Plots of this kind find bound levels by testing the tail of a wave. Here an $l=0$ electron moves outside a model core of charge $+1$, which represents no particular atom. The effective quantum number $\nu$ stands for the energy: the binding energy is $13.606\ \text{eV}/\nu^2$. The number $K$ says how strongly the core mixes the irregular Coulomb solution into the regular one. Coupling to other channels is left out, and $K$ is held fixed as $\nu$ changes.

**Start with the tails in (a).** The three waves leave the core almost together. Follow each to the right edge: only one returns towards zero. Then find its marker in (b), where the height gives the sign and strength of the growing part,

$$\frac{\gamma}{C}=\sin\pi\nu+K\cos\pi\nu .$$

A level is a zero of this curve.

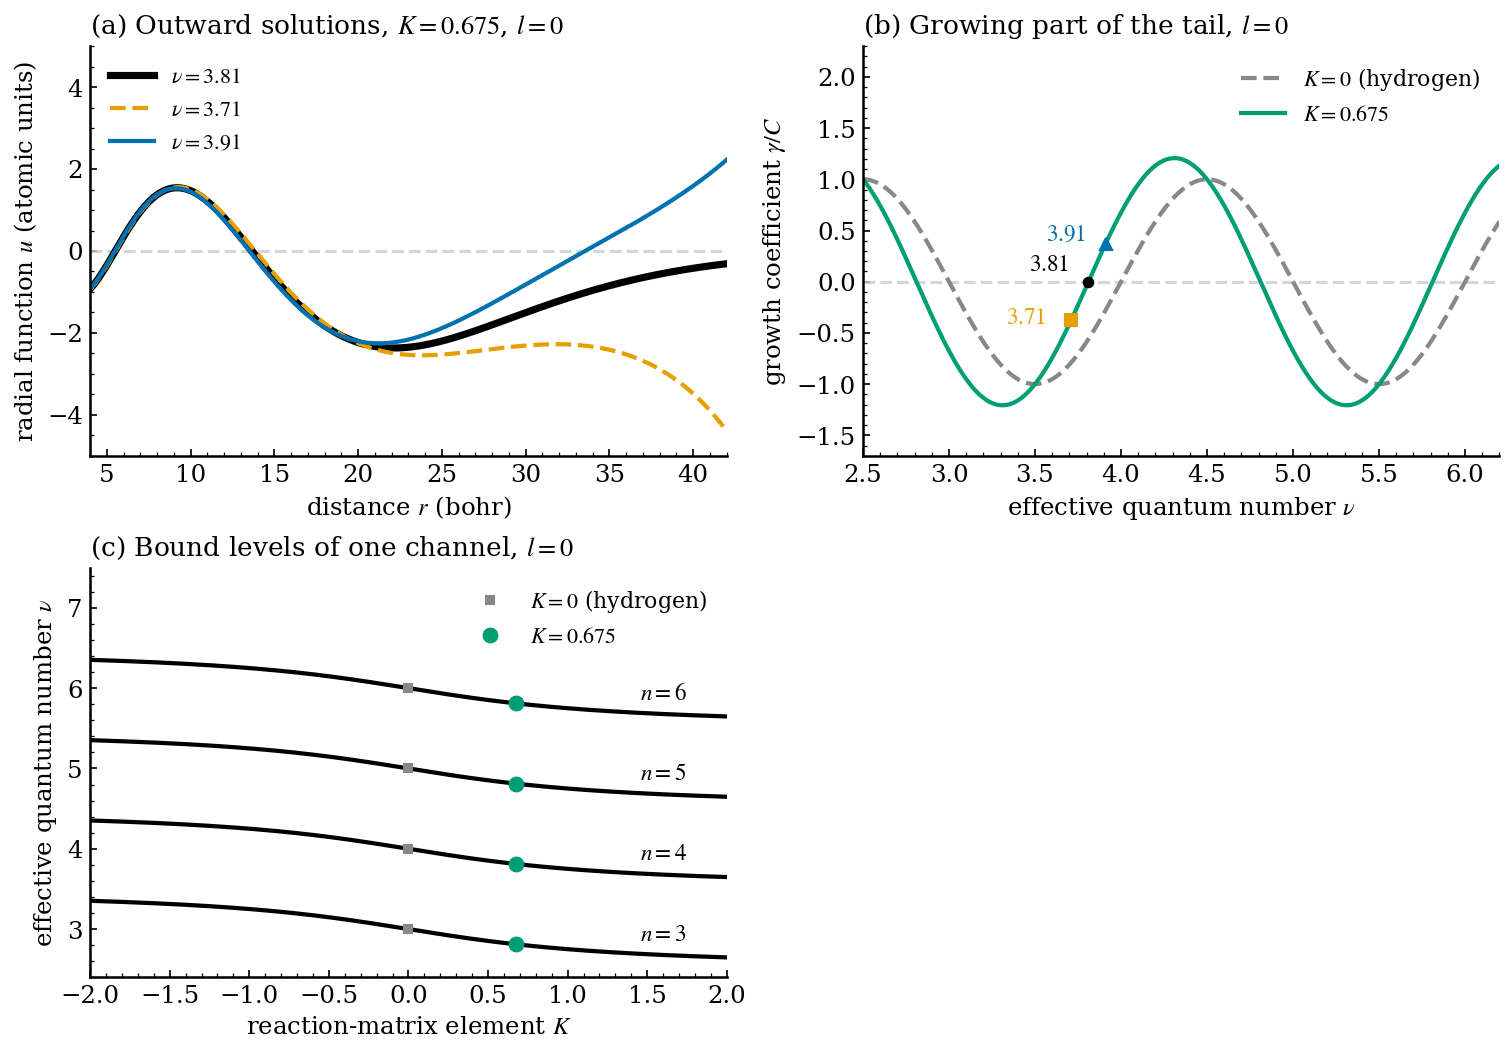

**Next, find where the grey and teal curves in (b) meet.** At those $\nu$ the cosine vanishes, so $K$ has no say. A curve for any other finite $K$ must pass through the same points. Their heights alternate in sign, so exactly one level is caught between each neighbouring pair. You can therefore count the levels in such a stretch of $\nu$ before you know $K$; its value only settles where in each interval the level sits.

**Now read (c) vertically.** At a given $K$, every level is displaced from its integer by the same amount, because the zeros obey

$$\nu=n-\frac{\arctan K}{\pi}.$$

One displacement therefore serves the whole series. In energy it shrinks: since binding goes as $1/\nu^2$, a small fixed step in $\nu$ shifts the energy roughly as $1/n^3$.

**Your turn: $K=-1$, $n=10$.** This level lies far above the panel, but any drawn curve will do. Read its displacement from the integer at $K=-1$, carry it with its sign to $n=10$, and compute the binding energy. You should get about 130 meV, against 136 meV for hydrogen's $n=10$ level: a negative $K$ puts the level above its integer, where binding is weaker.